# A free surface that stays put

A cubic (111) film is held at in-plane strain $e$ by a rigid substrate. Its top is free, so the normal strain $e_n$ adjusts to minimise the energy. Linear elasticity splits this energy into a volume part, set by $K_3$ (three times the bulk modulus), and a shape part, set by the shear stiffness $C_{44}$. Two model films are compared.

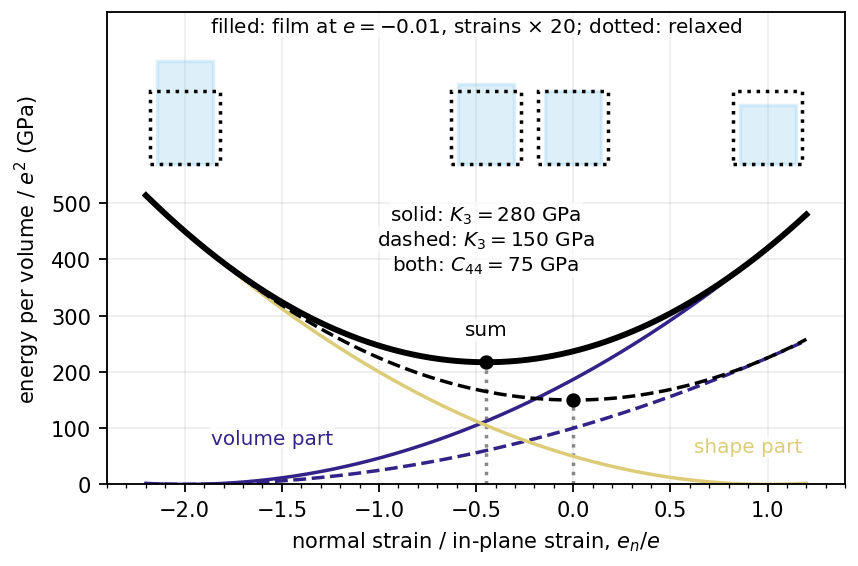

**Exercise.** One film keeps its thickness when compressed in its plane. Identify it, and use the heights and zeros of its two energy parts to explain why its normal strain vanishes. Does the other film thicken or thin?

**Solution.** The minimum at $e_n/e=0$ belongs to the dashed sum. Each part is a parabola touching zero at its own minimum, so its slope is twice its height divided by the horizontal distance from that minimum. At $e_n/e=0$:

- volume: $2\times100/2=+100$ GPa
- shape: $2\times50/(-1)=-100$ GPa

Thickening the compressed film would restore volume but distort its shape further. To first order, gain and cost cancel. Both parabolas curve upward, so the balance is stable.

For the other film, the volume curve is steeper at zero while the shape curve is unchanged. The minimum therefore moves left, where $e_n$ and $e$ have opposite signs: under compression this film thickens, by the fraction of $|e|$ marked by its black dot.